**Why does the thermal density-gradient potential have ħ²/(6m) when the Bohm potential has ħ²/(2m)?**

I'm writing a quantum-corrected solver for holes in a smooth germanium well, with a single effective mass m. For one quantum state with density n, I can derive the Bohm potential −(ħ²/2m) ∇²√n/√n. The thermal density-gradient correction has the same form, but with 6m in the denominator. Where does the factor 1/3 come from, and what does it do to the numbers in a concrete well?

---

**Answer**

The factor comes from summing over thermally occupied states. To order ħ², the thermal density obeys

n = N exp[−β(V + Q − μ)], with Q = −(ħ²/6m) ∇²√n/√n.

**Premises and conventions**

- The holes are in equilibrium at temperature T, with β = 1/(kT), and follow Boltzmann statistics.
- H = −(ħ²/2m)∇² + V(r), with one constant, isotropic mass m. V is the potential energy of a hole, so an electrostatic potential φ contributes +qφ, with q > 0.
- V is smooth, and the density relative to its classical value is expanded in powers of ħ² at fixed β and V.
- μ is the hole chemical potential, g the degeneracy, and N = g(mkT/2πħ²)^(3/2).
- Vᵢⱼ means ∂ᵢ∂ⱼV, and repeated indices are summed.

**Step 1: an equation for the thermal Wigner function**

Let ρ = exp(−βH). The hole density is n(r) = g exp(βμ) ρ(r,r). Since H commutes with ρ,

∂ρ/∂β = −½(Hρ + ρH), with ρ = 1 at β = 0.

Write the two arguments of ρ as r + s/2 and r − s/2, and define

W(r,p) = ∫d³s exp(−ip·s/ħ) ρ(r + s/2, r − s/2).

The Laplacians with respect to the two arguments add up to ½∇ᵣ² + 2∇ₛ². Under the Fourier transform ∇ₛ becomes ip/ħ, after integration by parts with ρ vanishing at large |s|. The kinetic part of ∂W/∂β is therefore

−(p²/2m)W + (ħ²/8m)∇²W.

For the potential part, the odd powers of s cancel in the average:

½[V(r + s/2) + V(r − s/2)] = V + ⅛ sᵢsⱼVᵢⱼ + O(s⁴).

A factor sᵢ becomes iħ∂/∂pᵢ acting on W, so sᵢsⱼ becomes −ħ²∂²/∂pᵢ∂pⱼ. With ε = p²/2m + V,

∂W/∂β = −εW + (ħ²/8m)∇²W + (ħ²/8)Vᵢⱼ ∂²W/∂pᵢ∂pⱼ + O(ħ⁴).

At β = 0, ρ is a delta function in s, so W = 1.

**Step 2: solve it to order ħ²**

Put W = exp(−βε)(1 + ħ²w), with w = 0 at β = 0. The zeroth order is satisfied. For the next order we need

∇²exp(−βε) = (β²|∇V|² − β∇²V) exp(−βε),

∂²exp(−βε)/∂pᵢ∂pⱼ = (β²pᵢpⱼ/m² − βδᵢⱼ/m) exp(−βε).

Inserting these gives

∂w/∂β = (1/8m)[β²|∇V|² − 2β∇²V + β²pᵢpⱼVᵢⱼ/m].

Integrating from 0 to β at fixed r and p gives

w = (1/8m)[β³|∇V|²/3 − β²∇²V + β³pᵢpⱼVᵢⱼ/(3m)].

**Step 3: integrate out the momentum**

The diagonal element is ρ(r,r) = ∫d³p W/(2πħ)³. The Gaussian weight exp(−βp²/2m) gives ⟨pᵢpⱼ⟩ = mδᵢⱼ/β, so the last term of w averages to +β²∇²V/3 inside the bracket. Hence

n = n₀(1 + ħ²w̄) + corrections of relative order ħ⁴, where n₀ = N exp[−β(V − μ)] and

w̄ = β³|∇V|²/(24m) − β²∇²V/(12m).

**Step 4: turn the density correction into a potential**

Comparing this with n = N exp[−β(V + Q − μ)] gives Q = −kT ln(1 + ħ²w̄), or to order ħ²

Q = (ħ²/24m)[2β∇²V − β²|∇V|²].

At leading order ln n = −βV + constant. We may therefore replace β∇V by −∇ln n and β∇²V by −∇²ln n. The error of this replacement in Q is of order ħ⁴, because Q already carries ħ²:

Q = −(ħ²/12m)[∇²ln n + ½|∇ln n|²].

Differentiating √n = exp(½ ln n) twice gives

∇²√n/√n = ½[∇²ln n + ½|∇ln n|²].

Therefore

**Q = −(ħ²/6m) ∇²√n/√n + O(ħ⁴).**

**Step 5: compare with a single state**

Take one real stationary state and set ψ = √n in a region where ψ > 0. Dividing its Schrödinger equation by √n gives

V − (ħ²/2m)∇²√n/√n = E.

The second term on the left is the Bohm potential Q_B. Evaluated for the same density, Q = Q_B/3 to order ħ².

To see where the third arises, insert n₀ into Q_B:

Q_B[n₀] = (ħ²/8m)[2β∇²V − β²|∇V|²].

- **Gradient term:** Step 2 accumulates b²|∇V|² over inverse temperatures b from 0 to β. This gives β³/3, and the factor kT in Q turns it into β²/3.
- **Laplacian term:** the direct contribution −β² is partly offset by +β²/3 from the momentum average. The sum −2β²/3 is again one third of the −2β² that would reproduce Q_B.

**Numerical illustration: a germanium well**

Consider a model germanium slab at 300 K with a uniform density N_f = 2 × 10¹⁸ cm⁻³ of fixed negative charges, each −q. Let the well be symmetric about x = 0, with V(0) = 0. I leave the charge of the mobile holes out of Poisson's equation and continue the resulting parabola to all x. The hole mass is an assumed 0.3 mₑ. The static dielectric constant is ε_r = 16.2 (compiled value at 300 K, Ioffe Institute).

Poisson's equation gives φ″ = qN_f/(ε_r ε₀), so

V = ½mω²x², with ω² = q²N_f/(ε_r ε₀ m).

This yields ħω = 23.8 meV, against kT = 25.9 meV. Their ratio is u = ħω/kT = 0.921.

At the centre ∇V = 0 and ∇²V = mω², so the formula from Step 4 gives

Q(0) = (ħω)²/(12kT) = 1.83 meV.

The oscillator also allows a check that doesn't expand in ħ. Motion along y and z is free and cancels in n/n₀. Along x, the odd states vanish at the centre, and the even ones have

|ψ₂ⱼ(0)|² = √(mω/πħ) (2j)!/(4ʲ j!²).

The binomial series then gives the Boltzmann sum

Σⱼ exp[−(2j + ½)u] (2j)!/(4ʲ j!²) = exp(−u/2)/√(1 − exp(−2u)) = 1/√(2 sinh u).

Multiplying by √(mω/πħ) and dividing by the classical value √(mkT/2πħ²) gives

n(0)/n₀(0) = √(u/sinh u), so Q_sum(0) = ½kT ln(sinh u/u).

Here are the three results at the centre. The last row uses the Bohm coefficient with the same density n₀.

| Method | Q(0) in meV | n(0)/n₀(0) |
|---|---|---|
| Full sum over states | 1.78 | 0.933 |
| Coefficient ħ²/(6m) | 1.83 | 0.932 |
| Coefficient ħ²/(2m) | 5.49 | 0.809 |

In this model, the one-third formula overestimates the correction potential at the centre by 2.8 %. The Bohm coefficient gives 3.08 times the value from the full sum. For your thermal hole density, then, use ħ²/(6m); ħ²/(2m) belongs to the single-state equation.

Temperature is varied in the plot of Q(0), with N_f = 2 × 10¹⁸ cm⁻³, a hole mass of 0.3 mₑ and ε_r = 16.2 held fixed. The ħ²/(6m) curve closely follows the full sum at the warm end and rises visibly above it on cooling, where ħω/kT is no longer small. The ħ²/(2m) curve lies well above both over the whole range.

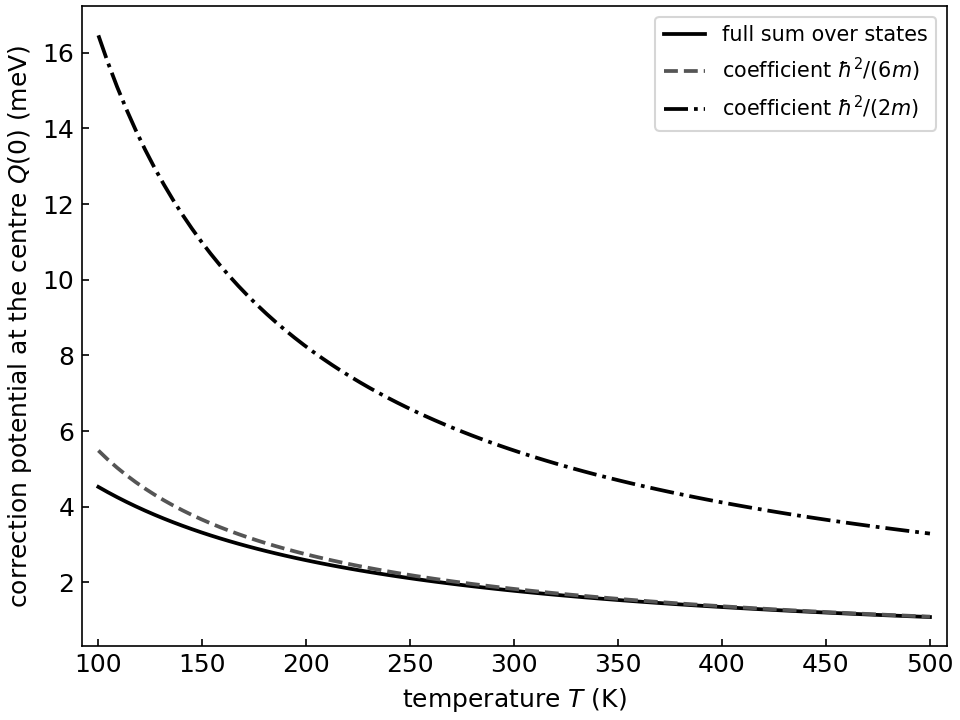

